# Reset energy against pulse width in a lumped thermal cell

**Problem.** A phase-change patch lies on a microheater. A rectangular heating pulse of width $t_p$ brings the patch to its melting temperature, the first step of a reset to the amorphous state.

(a) Find the temperature during and after a pulse of constant power.
(b) Find the least power that reaches melting, and the pulse energy $E(t_p)$ at that power.
(c) Show where this energy goes, and prove a lower bound that holds for every pulse shape.
(d) Establish how $E$ varies with $t_p$, from short to long pulses.
(e) Find the widest pulse whose energy stays within $m$ times the lower bound, with $m>1$.
(f) Evaluate the results for a Ge₂Sb₂Se₄Te₁ photonic patch, represented by a model cell.

## Premises and conventions

1. Heater and patch form one thermal node with a single temperature $T(t)$ and a constant heat capacity $C>0$.
2. Heat leaves the node through a constant thermal resistance $R_{th}>0$ to surroundings at the fixed temperature $T_0$. The outflow is $(T-T_0)/R_{th}$.
3. The node starts at $T(0)=T_0$. The power dissipated in it is $P$ for $0<t<t_p$ and zero afterwards. The pulse energy is the time integral of this power.
4. A pulse "just reaches melting" when the highest temperature of the whole transient equals $T_m$. The required rise is $\Delta T=T_m-T_0>0$.
5. Latent heat is left out. The energy $E$ therefore refers to arrival at $T_m$, and not to the conversion of solid into liquid.

The temperature rise is written $\theta(t)=T(t)-T_0$. Three abbreviations are used throughout:

$$\tau=R_{th}C,\qquad x=\frac{t_p}{\tau},\qquad P_h=\frac{\Delta T}{R_{th}}.$$

Here $P_h$ is the holding power: at the constant rise $\Delta T$ the outflow equals $P_h$. The definitions also give $P_h\tau=C\,\Delta T$, a relation needed several times below.

## (a) Temperature of the node [4 marks]

Energy conservation equates the rate of heat storage to the power received minus the outflow:

$$C\frac{d\theta}{dt}=P-\frac{\theta}{R_{th}},\qquad \theta(0)=0.$$

Division by $C$ and multiplication by $e^{t/\tau}$ turn the two terms in $\theta$ into one derivative:

$$\frac{d}{dt}\left(\theta\,e^{t/\tau}\right)=\frac{P}{C}\,e^{t/\tau}.$$

Integration from $0$ to $t\le t_p$ at constant $P$ gives

$$\theta\,e^{t/\tau}=\frac{P\tau}{C}\left(e^{t/\tau}-1\right).$$

Since $\tau/C=R_{th}$, the rise during the pulse is

$$\theta(t)=P R_{th}\left(1-e^{-t/\tau}\right),\qquad 0\le t\le t_p.$$

After the pulse the power is zero. The same equation then gives, with $\theta$ continuous at $t_p$,

$$\theta(t)=\theta(t_p)\,e^{-(t-t_p)/\tau},\qquad t\ge t_p.$$

The rise increases throughout the pulse and decreases after it. The highest temperature therefore occurs at $t=t_p$.

## (b) Threshold power and pulse energy [4 marks]

By premise 4 the threshold condition is $\theta(t_p)=\Delta T$:

$$P R_{th}\left(1-e^{-x}\right)=\Delta T.$$

The peak rise is proportional to $P$, so a smaller power fails to reach $T_m$ and a larger one overshoots it. The least sufficient power is

$$P_{\min}=\frac{\Delta T}{R_{th}\left(1-e^{-t_p/\tau}\right)}=\frac{P_h}{1-e^{-x}}.$$

The denominator lies between 0 and 1 and grows with $t_p$. Hence $P_{\min}$ exceeds $P_h$ at every finite width and falls as the pulse is lengthened.

The power is constant over the pulse, so the energy is $P_{\min}t_p$:

$$\boxed{E(t_p)=\frac{\Delta T}{R_{th}}\;\frac{t_p}{1-e^{-t_p/\tau}}}$$

With $t_p=x\tau$ and $P_h\tau=C\,\Delta T$ this becomes

$$E=C\,\Delta T\,f(x),\qquad f(x)=\frac{x}{1-e^{-x}}.$$

The energy in units of $C\,\Delta T$ thus depends on the ratio of pulse width to thermal time constant alone.

## (c) Energy balance and the adiabatic bound [5 marks]

Let the power now be any bounded function $P(t)\ge 0$ on the interval from $0$ to $t_p$, with $\theta(t_p)=\Delta T$. Integration of the heat equation over the pulse gives

$$\int_0^{t_p}P\,dt=C\,\Delta T+\frac{1}{R_{th}}\int_0^{t_p}\theta\,dt.$$

The first term on the right is the heat stored at the end of the pulse. The second is the heat lost during the pulse.

The integrating factor of part (a) also solves the equation for variable power:

$$\theta(t)=\frac{1}{C}\int_0^{t}P(s)\,e^{-(t-s)/\tau}\,ds\ \ge 0.$$

The loss term is therefore not negative. It is in fact positive, because $\theta$ is continuous and equals $\Delta T>0$ at $t_p$, so it is positive on an interval before $t_p$. Hence

$$\int_0^{t_p}P\,dt> C\,\Delta T$$

for every bounded pulse that ends at the melting temperature. The quantity $C\,\Delta T$ is the adiabatic bound: it is the energy required when no heat escapes.

For the rectangular pulse at threshold the loss follows from part (a):

$$\frac{1}{R_{th}}\int_0^{t_p}\theta\,dt
=P_{\min}\left[t_p-\tau\left(1-e^{-x}\right)\right]
=E-P_h\tau
=E-C\,\Delta T.$$

This agrees with the general balance. The fraction of the pulse energy that is stored at the end of the pulse is

$$\eta=\frac{C\,\Delta T}{E}=\frac{1-e^{-x}}{x}.$$

## (d) Dependence on pulse width [7 marks]

**Short pulses.** The exponential series gives $1-e^{-x}=x\left(1-\frac{x}{2}+\frac{x^2}{6}-\dots\right)$. Its reciprocal, multiplied by $x$, is

$$f(x)=1+\frac{x}{2}+\left(\frac14-\frac16\right)x^2+\dots=1+\frac{x}{2}+\frac{x^2}{12}+\dots$$

Therefore $E\to C\,\Delta T$ as $t_p\to0$. The first correction is $C\,\Delta T\,x/2=P_h t_p/2$. Its factor $\frac12$ comes from the nearly linear temperature ramp of a short pulse, whose mean rise is $\Delta T/2$.

**Long pulses.** Multiplying numerator and denominator of $f$ by $e^x$ and separating $x$ gives

$$f(x)=\frac{x\,e^x}{e^x-1}=x+\frac{x}{e^x-1}.$$

The last term tends to zero as $x\to\infty$. Hence

$$E-P_h t_p=C\,\Delta T\,\frac{x}{e^x-1}\to0,$$

and the energy approaches the straight line $P_h t_p$, which passes through the origin.

The full energy $E/(C\,\Delta T)=f(x)$ is compared with the short-pulse line $1+x/2$ and the long-pulse line $x$, plotted against $x=t_p/\tau$; in these units no cell parameter remains to be fixed. The curve leaves the first line and joins the second, staying above both. The two lines cross at $x=2$, where the full result is $f=$ 2.31.

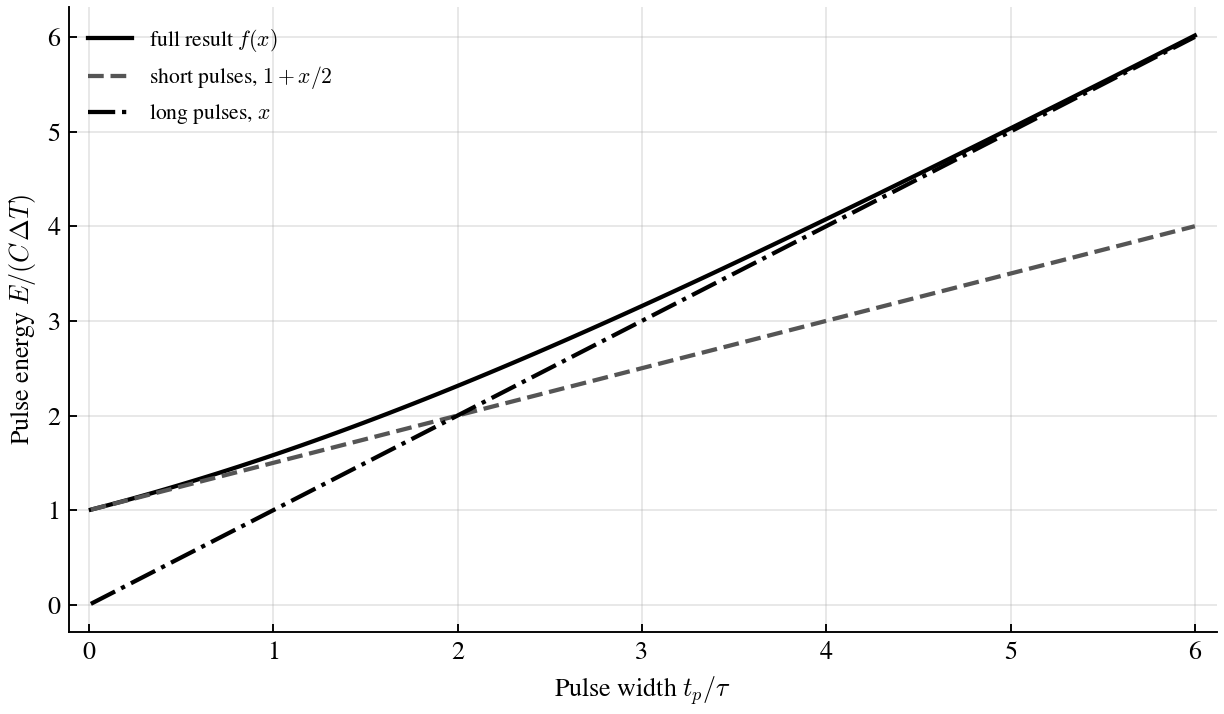

**Monotonic rise.** The quotient rule gives

$$f'(x)=\frac{1-(1+x)e^{-x}}{\left(1-e^{-x}\right)^2}.$$

For $x>0$ the inequality $e^x>1+x$ makes the numerator positive. The threshold energy therefore increases with pulse width at every width.

**Increasing slope.** Put $y=x/2$. Since $1-e^{-x}=2e^{-y}\sinh y$,

$$f=\frac{y\,e^{y}}{\sinh y}=y+y\coth y.$$

Two differentiations with respect to $x$, each of which supplies a factor $\frac12$, give

$$f''(x)=\frac{y\coth y-1}{2\sinh^2y}.$$

For $y>0$ the derivative of $\tanh y$ is $1/\cosh^2y<1$, so $\tanh y<y$ and $y\coth y>1$. Thus $f''>0$. The marginal energy per unit of pulse width,

$$\frac{dE}{dt_p}=P_h f'(x),$$

rises steadily from $P_h/2$ at zero width, by the short-pulse series, toward $P_h$ for long pulses, by the formula for $f'$.

**Two-sided estimate.** The inequality $y\coth y>1$ gives $f>1+x/2$. The inequality $e^x-1>x$ gives $x/(e^x-1)<1$, and so $f<1+x$. Multiplication by $C\,\Delta T$ yields, for every $t_p>0$,

$$C\,\Delta T+\tfrac12P_h t_p<E<C\,\Delta T+P_h t_p .$$

The heat lost during the pulse therefore lies between one half of $P_h t_p$ and the whole of it.

## (e) Widest pulse within an energy budget [4 marks]

The budget is $E\le m\,C\,\Delta T$, which means $f(x)\le m$. Since $f$ increases continuously from 1 without bound, exactly one $x_m>0$ satisfies $f(x_m)=m$. The budget is met for $t_p\le x_m\tau$.

The equation $x_m=m\left(1-e^{-x_m}\right)$ is rearranged to $(x_m-m)\,e^{x_m}=-m$. Multiplication by $e^{-m}$ gives

$$(x_m-m)\,e^{x_m-m}=-m\,e^{-m}.$$

This has the form $z e^z=a$ with $z=x_m-m$. The estimate $f<1+x$ gives $x_m>m-1$, so $z>-1$. On that range $z e^z$ is increasing, and its inverse is the principal branch $W_0$ of the Lambert function. Hence

$$x_m=m+W_0\left(-m\,e^{-m}\right),\qquad t_m=x_m\tau .$$

The power needed at this width is the energy divided by the width, $P_m=m\,C\,\Delta T/t_m$.

## (f) Numerical illustration [6 marks]

The Ge₂Sb₂Se₄Te₁ patch and its microheater are represented by a model cell. The given conditions are surroundings at 300 K and a pulse of 1 μs. The assumed parameters are a melting temperature of 900 K, a thermal resistance of 1.0 × 10⁴ K/W and a heat capacity of 4.0 × 10⁻¹¹ J/K. The results below belong to this model cell.

The required rise is $\Delta T=$ 600 K. The time constant is $\tau=R_{th}C=$ 0.400 μs, so $x=t_p/\tau=$ 2.50. The formulas of parts (b) and (c) then give:

| Quantity | Formula | Value |
|---|---|---|
| Adiabatic bound | $C\,\Delta T$ | 24 nJ |
| Holding power | $\Delta T/R_{th}$ | 60 mW |
| Threshold power | $P_h/(1-e^{-x})$ | 65.4 mW |
| Pulse energy | $P_{\min}t_p$ | 65.4 nJ |
| Heat lost during the pulse | $E-C\,\Delta T$ | 41.4 nJ |
| Stored fraction | $(1-e^{-x})/x$ | 0.367 |

The estimate of part (d) places the energy between 54 nJ and 84 nJ, and the calculated value lies within this interval.

For a budget of twice the adiabatic bound, $m=2$, part (e) gives $x_m=$ 1.59 and a greatest width of $t_m=$ 0.637 μs. The pulse at this width needs 75.3 mW. Shortening the pulse from 1 μs to $t_m$ thus lowers the energy from 65.4 nJ to 48 nJ, at the price of a higher heater power.

**Final answer:** for the model cell, the 1 μs pulse just reaches melting with an energy of 65.4 nJ, which is 2.72 times the adiabatic bound.